# Diffusion-limited ignition field in argon: limits and scaling

## 1. The balance

A remote plasma source ignites in argon between parallel plates with gap $d$. Its uniform field has rms value $E$ and angular frequency $\omega=2\pi f$, and points across the gap. An electron has charge $-e$, mass $m$, mean random energy $u$ and a constant momentum-transfer collision frequency $\nu$. Space charge is absent, so electrons diffuse freely to absorbing walls. Each electron must gain an energy $U$ to produce one ionization before it is lost. Volume energy losses are left out until Section 5.

**Predict:** does a collision help or hinder heating?

The drift velocity $v$ obeys

$$m\dot v+m\nu v=-e\sqrt2\,E\cos\omega t .$$

With starting phases spread evenly over a cycle, the steady solution gives the mean power

$$P=\frac{e^2E^2}{m}\,\frac{\nu}{\nu^2+\omega^2}.$$

At fixed $E$ and $\omega$, $P$ rises with $\nu$ while $\nu<\omega$ and falls once $\nu>\omega$. Collisions therefore do both.

Isotropic random motion has $\langle v_x^2\rangle=2u/(3m)$, and its velocity correlation decays as $e^{-\nu t}$. Integrating that correlation over time gives $D=2u/(3m\nu)$. The lowest diffusion mode, $\cos(\pi x/d)$, decays at the rate $D/L^2$ with $L=d/\pi$, so the diffusion time is $\tau=L^2/D$.

Setting $P\tau=U$ yields

$$E=E_0\sqrt{1+\frac{\omega^2}{\nu^2}},\qquad E_0=\frac1{eL}\sqrt{\frac{2uU}{3}} .$$

## 2. What dimensions can and cannot tell

The eight quantities $E,e,L,u,U,m,\omega,\nu$ span four dimensions: mass, length, time and charge. Four independent groups remain:

$$\frac{eEL}{\sqrt{uU}},\qquad \frac{\omega}{\nu},\qquad \frac Uu,\qquad \frac{m\nu^2L^2}{u}.$$

**Predict:** which groups survive in the result?

The first equals $\sqrt{2/3}\,\sqrt{1+(\omega/\nu)^2}$, and the last two drop out. Dimensional analysis permits them; the balance removes them. The mass cancels because heating and diffusion both scale as $1/m$.

At fixed values of the other parameters, $E\propto1/L$ and $E\propto\sqrt{uU}$. These are pure power laws, so $L$, $u$ and $U$ have no crossover inside this formula. Their limits come from its premises.

## 3. Frequency and pressure

Let $x=\omega/\nu$. Expanding the square root on each side gives

$$\frac E{E_0}=1+\frac{x^2}{2}+\dots\quad(x\ll1),\qquad
\frac E{E_0}=x+\frac1{2x}+\dots\quad(x\gg1).$$

The leading terms meet at $x=1$, where the full result is $\sqrt2\,E_0$.

At fixed gas temperature take $\nu=kp$, with $p$ the pressure and $k$ a constant. Hold $u$ and $U$ fixed as $p$ varies. The crossover pressure is $p_c=\omega/k$, and the crossover frequency is $f_c=\nu/(2\pi)$.

**Predict:** what does halving the pressure do on each side?

For $p\ll p_c$ the field doubles, since $E\simeq E_0p_c/p$. For $p\gg p_c$ it stays near $E_0$, with relative correction $p_c^2/(2p^2)$.

## 4. Two lengths that must fit

**Mean free path.** Define $\lambda=v_r/\nu$ with $v_r=\sqrt{2u/m}$. Diffusion requires $\lambda\ll L$. This bounds $L$ and $p$ from below and $u$ from above. The equality $\lambda=L$ lies at $p_\lambda=v_r/(kL)$ or at $u_\lambda=m\nu^2L^2/2$.

**Oscillation.** Integrating the drift velocity gives a peak-to-peak excursion

$$S=\frac{2\sqrt2\,eE}{m\omega\sqrt{\omega^2+\nu^2}} .$$

**Predict:** after inserting the ignition field, how does $S$ depend on $L$?

The square roots containing $\omega^2+\nu^2$ cancel:

$$S=\frac{4}{m\omega\nu L}\sqrt{\frac{uU}{3}} .$$

Thus $S/d\propto1/(\omega\nu L^2)$. The small-excursion premise is $S\ll d$. At fixed pressure, $S=d$ marks the frequency $f_S=fS/d$ and the gap $d_S=d\sqrt{S/d}$.

## 5. The large-size limit

Now add one volume loss, elastic recoil. For scattering that is isotropic in the centre-of-mass frame, off atoms of mass $M\gg m$ at rest, the mean fractional energy loss per collision is $2m/M$. The balance becomes $P\tau=U+(2m/M)\nu u\tau$, so the field with recoil is

$$E_r=E\sqrt{1+\frac{L^2}{L_r^2}},\qquad L_r=\frac1{m\nu}\sqrt{\frac{MU}{3}} .$$

**Predict:** does $E_r$ still vanish as $L\to\infty$?

It levels off:

$$E_r\to\frac{m\nu}{e}\sqrt{\frac{2u}{M}}\sqrt{1+x^2}.$$

For $L\ll L_r$, the relative correction to $E$ is $L^2/(2L_r^2)$. For $L\gg L_r$, the relative correction to the plateau is $L_r^2/(2L^2)$.

The same extension gives $U$ a crossover at $U_r=3m^2\nu^2L^2/M$. For $U\gg U_r$ the field scales as $\sqrt U$, with relative correction $U_r/(2U)$. For $U\ll U_r$ it is independent of $U$ to leading order, with relative correction $U/(2U_r)$. The scaling with $\sqrt u$ is unchanged.

Recoil also bends the pressure curve upward. With $p_r=pL_r/L$, which does not depend on $p$,

$$\frac{E_r^2}{E_0^2}=\left(1+\frac{p_c^2}{p^2}\right)\left(1+\frac{p^2}{p_r^2}\right).$$

Setting the derivative to zero gives a minimum at $p_{\min}=\sqrt{p_cp_r}$, where $E_r=E_0(1+p_c/p_r)$.

## 6. Numbers at 13.56 MHz

The conditions are $f=$ 13.56 MHz, $p=$ 0.2 Torr, $d=$ 4 cm and $M=$ 39.95 amu. The assumed model parameters are $u=$ 5 eV, $U=$ 16 eV and $k=$ 5 × 10⁹ s⁻¹ Torr⁻¹. All results below belong to this model.

**Predict:** is the field set mainly by $\omega$ or by $L$?

| Quantity | Value |
|---|---|
| $L$ | 12.7 mm |
| $\omega/\nu$ | 0.0852 |
| $E_0$ | 5.74 V/cm |
| $E$, without volume losses | 5.76 V/cm |
| $\lambda/L$ | 0.104 |
| $S/d$ | 0.0837 |
| $L/L_r$ | 0.0487 |

The frequency factor raises $E_0$ by 0.362 %, so size and the two energies set the field. Recoil adds a further 0.119 %. The excursion takes up less than a tenth of the gap.

| Crossover | Location |
|---|---|
| Frequency factor, $\omega=\nu$ | $f_c=$ 159 MHz; $p_c=$ 0.0170 Torr |
| Free path, $\lambda=L$ | $p_\lambda=$ 0.0208 Torr; $u_\lambda=$ 461 eV |
| Excursion, $S=d$ | $f_S=$ 1.14 MHz; $d_S=$ 11.6 mm |
| Recoil, $L=L_r$ | $L_r=$ 26.1 cm; $p_r=$ 4.11 Torr |
| Recoil, $U=U_r$ | $U_r=$ 0.0380 eV |

With recoil included, the minimum lies at 0.264 Torr.

**Predict:** can lowering the pressure at this frequency reach the $E\propto1/p$ regime?

Compare $p_c/p_\lambda=\omega L/v_r=$ 0.818. This is below one, so $\lambda$ exceeds $L$ before $p$ falls to $p_c$. The diffusion premise is lost before that regime begins.

The rms ignition field, with and without recoil, is plotted against pressure for $f=$ 13.56 MHz, $d=$ 4 cm, $M=$ 39.95 amu, $u=$ 5 eV, $U=$ 16 eV and $k=$ 5 × 10⁹ s⁻¹ Torr⁻¹. The two curves run together at low pressure and separate at high pressure, where recoil bends the field upward. The $1/p$ rise develops only to the left of $p_\lambda$, where the formula no longer has its diffusion premise.

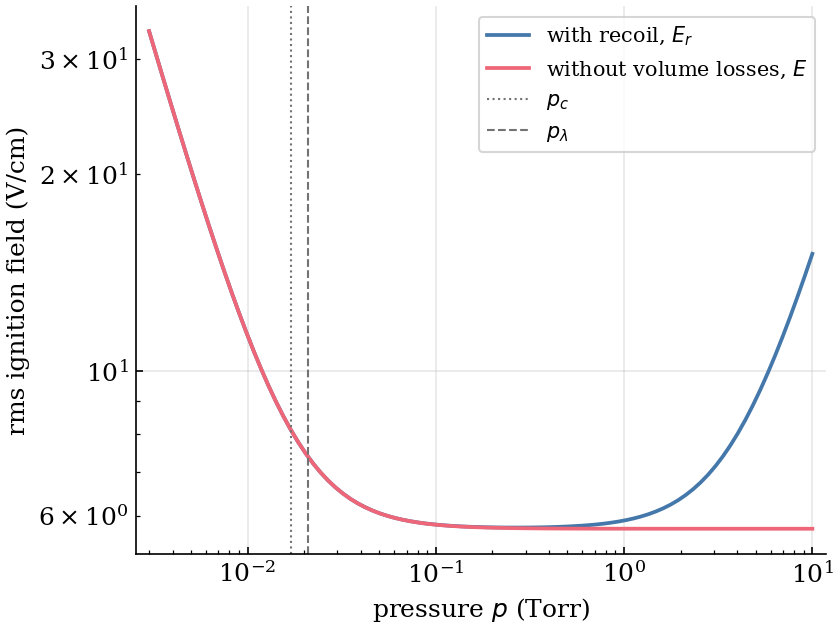

At 2.45 GHz, with the same gap, pressure and assumed parameters, $\omega L/v_r=$ 148 and $\omega/\nu=$ 15.4. The high-frequency regime now lies within the diffusion premise, and the field without volume losses is 88.5 V/cm. Its leading form, $E_0\omega/\nu$, falls short by 0.210 %.

**Final check:** double the gap at 13.56 MHz, holding everything else fixed. Without volume losses, $E$ halves, $S/d$ falls to one quarter, and the rms voltage $Ed$ stays at 23.0 V.